Reset current of a confined phase-change cell: what happens if one thing changes?

Lecturer: Here is the question. A phase-change line, L = 100 nm long, sits between two metal pads. It carries just enough current for its hottest point to melt. Now one thing changes: the boundary resistance, the thermal conductivity, the length, the overall size, the pad temperature, or a single contact. Does the reset current rise or fall, and by how much?

Student: Before I predict anything, what counts as the reset current?

Lecturer: The smallest steady current that brings the hottest point to the melting temperature Tm. The model is a uniform rod of cross-section A, with constant resistivity ρ and thermal conductivity κ. No heat leaves through the sides. The pads stay at T₀, and each interface has a thermal boundary resistance Rb for unit area. Joule heating in the rod is the one heat source. Each change starts from the same cell and leaves every other parameter alone.

Student: The heat is made inside the rod. Why should an interface matter to the temperature in the middle?

Lecturer: Because the heat has to cross it. Put x = 0 at the middle and let J = I/A. In steady state

κ T″(x) + ρJ² = 0.

By symmetry the heat flux is zero at x = 0, so at x > 0 it is ρJ²x, and at the pad it is ρJ²L/2. Integrating flux/κ from the middle to the end gives a drop ρJ²L²/(8κ) inside the rod. The interface adds a jump, flux times Rb, equal to ρJ²L Rb/2. Hence

Tmax − T₀ = ρJ²L · [L/(8κ) + Rb/2].

The factor in front is the total heating power per unit cross-section. The bracket is two thermal resistances in series: one for the rod, one for the boundaries.

Student: So I set Tmax = Tm and solve for the current?

Lecturer: Yes. Call the ratio of the boundary term to the rod term b:

b = 4 Rb κ/L
I_reset = (A/L) √[8κ(Tm − T₀) / (ρ(1 + b))].

For numbers, take T₀ = 300 K and these assumed model parameters: width 50 nm, thickness 20 nm, ρ = 10⁻⁵ Ω m, κ = 2 W/(m K), Rb = 2 × 10⁻⁸ m² K/W and Tm = 850 K. Then b = 1.60, the reset current is 0.184 mA, and the voltage across the rod, I_reset ρL/A, is 184 mV. The boundaries carry 61.5 percent of the temperature rise.

CHANGE 1: Rb DOUBLES AT BOTH PADS

Student: Doubling Rb traps more heat. The current should fall, and since heating goes as I², it should fall by √2.

Lecturer: The sign is right. For the size, look at the bracket. Which part doubles?

Student: The boundary part. The rod part stays. So at fixed current the temperature rise grows by less than a factor of 2, and the current falls by less than √2.

Lecturer: Now calculate. Doubling Rb turns b into 2b, so the current is multiplied by

f = √[(1 + b)/(1 + 2b)].

This lies between 1/√2, for b very large, and 1, for b very small. Here f = 0.787, and the new current is 0.145 mA.

CHANGE 2: κ DOUBLES

Student: A better heat conductor is harder to heat, so the current rises. The formula has √κ in front, so I say √2.

Lecturer: There is a second κ, hidden in b. Reason with the bracket again.

Student: The rod term halves and the boundary term does not move. The total resistance falls by less than half, so the current rises by less than √2. But then b goes up, which pulls the current down. Couldn't that win?

Lecturer: It cannot, because the sum of the two resistances still falls. The prefactor gives √2 and b doubles, so the factor is √2 f = 1.11. The new current is 0.205 mA.

Student: And if I made κ enormous? Surely the current then grows without limit.

Lecturer: The rod term vanishes and Rb/2 remains. The current approaches

I = A √[2(Tm − T₀)/(ρ Rb L)],

which is 0.235 mA here. The whole rod is then at one temperature, and the interfaces alone hold the heat back.

The reset current is plotted here against κ, with L = 100 nm, width 50 nm, thickness 20 nm, ρ = 10⁻⁵ Ω m, Rb = 2 × 10⁻⁸ m² K/W, T₀ = 300 K and Tm = 850 K held fixed; a second curve has Rb = 0. At small κ the two curves lie close together and rise nearly as √κ. At large κ the curve without boundary resistance keeps rising, while the other levels off at 0.235 mA.

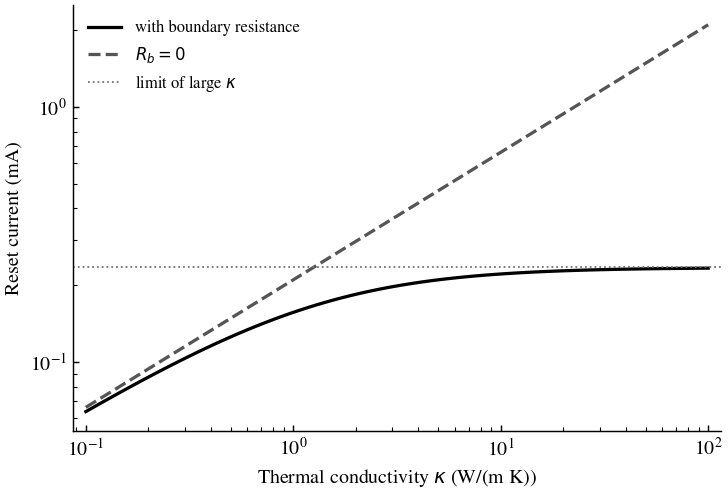

CHANGE 3: L IS HALVED, A IS FIXED

Student: A shorter rod has half the volume to heat. So less current.

Lecturer: Keep the current fixed and follow the heat. What happens to the heating power?

Student: It halves, since J is unchanged and the rod is half as long. Then the rod's thermal resistance halves too. So the drop inside the rod falls to a quarter, and the jump at the interface falls to a half. The middle gets colder! I need more current, not less.

Lecturer: How much more?

Student: The total rise falls to something between a quarter and a half, so the current grows by a factor between √2 and 2.

Lecturer: The formula agrees: A/L doubles and b doubles, so the factor is 2f = 1.57. The new current is 0.289 mA. The electrical resistance has halved, so the voltage is multiplied by f and falls to 145 mV.

CHANGE 4: LENGTH, WIDTH AND THICKNESS ARE ALL HALVED

Student: Change 3 says that shorter means more current. So shrinking the whole cell is a bad idea?

Lecturer: The cross-section now falls to a quarter. At fixed current, J² grows 16-fold. Continue from there.

Student: The length is halved, so the heating power per unit cross-section grows 8-fold. The interface jump therefore grows 8-fold. The drop inside the rod grows 4-fold, because the rod's resistance is halved. The middle is much hotter, so the current must come down, by a factor between 2 and √8.

Lecturer: In the formula A/L halves and b doubles. The factor is f/2 = 0.393, and the new current is 0.0724 mA.

Student: I would have said that current scales with size and voltage stays put.

Lecturer: That is the limit L ≫ 4Rbκ. With A ∝ L², the local exponent in I ∝ Lⁿ is

n = 1 + b/[2(1 + b)].

It tends to 1 for L ≫ 4Rbκ and to 3/2 for L ≪ 4Rbκ. At the starting size n = 1.31. The voltage goes as Lⁿ⁻¹, because the electrical resistance ρL/A goes as 1/L. It is constant in the first limit and falls as √L in the second. For this halving it is multiplied by f, as in change 3.

Student: So f appears in all four changes. Is that a coincidence?

Lecturer: No. Each of them doubles b = 4Rbκ/L. They differ in what they do to the prefactor (A/L)√κ: it is multiplied by 1, √2, 2 and 1/2.

CHANGE 5: THE PADS WARM FROM 300 K TO 350 K

Student: The pad temperature goes up by 16.7 percent, so the current falls by that much?

Lecturer: The sign is right. But which temperature does the current have to supply?

Student: The difference Tm − T₀. That shrinks by 9.09 percent. And the current goes as its square root, so roughly half of that. Does a poor interface make it worse?

Lecturer: Not in relative terms. Both drops are proportional to I², so b cancels in the ratio:

I_new/I_old = √[(Tm − T₀,new)/(Tm − T₀,old)] = 0.953.

The current falls by 4.65 percent, to 0.175 mA.

CHANGE 6: Rb DOUBLES AT ONE PAD

Student: Half of change 1, obviously. One pad instead of two.

Lecturer: Reason first. Where does the hottest point go?

Student: The heat prefers the good contact. So more than half of it leaves there, and the hottest point moves toward the bad contact. That detour softens the effect, so the current falls less than in change 1. But I can't get the size from the old formula.

Lecturer: Right, since that formula used symmetry. Let the hottest point lie a distance a from the good pad. No heat crosses it, so each side removes what is made on its own side. Both sides must give the same temperature rise:

ρJ²[a²/(2κ) + a Rb] = ρJ²[(L − a)²/(2κ) + 2(L − a)Rb].

The a² terms cancel, which leaves

a/L = [L/(2κ) + 2Rb] / [L/κ + 3Rb].

Here a/L = 0.591, so 59.1 percent of the heat leaves through the good pad. Setting the left side equal to Tm − T₀ gives

I_reset = A √{(Tm − T₀) / (ρ[a²/(2κ) + a Rb])} = 0.164 mA.

Student: That is a fall of 11.1 percent, against 21.3 percent with both pads changed. It's more than half!

Lecturer: For these parameters, yes. The first bad contact costs more of the reset current than the second one takes away afterwards.

Student: Let me collect the results, as new current over old current.

1. Rb doubled at both pads: f = 0.787, down
2. κ doubled: √2 f = 1.11, up
3. L halved at fixed A: 2f = 1.57, up
4. All dimensions halved: f/2 = 0.393, down
5. Pads at 350 K: 0.953, down
6. Rb doubled at one pad: 0.889, down

Lecturer: And the reasoning behind all six?

Student: Hold the current fixed, and ask what the change does to the heating power, to the two thermal resistances and to the temperature rise that is needed. If the middle would end up too cold, the current must rise. If it would end up too hot, the current must fall. The ratio b then sets the size in the first four cases, and it drops out when the pad temperature changes.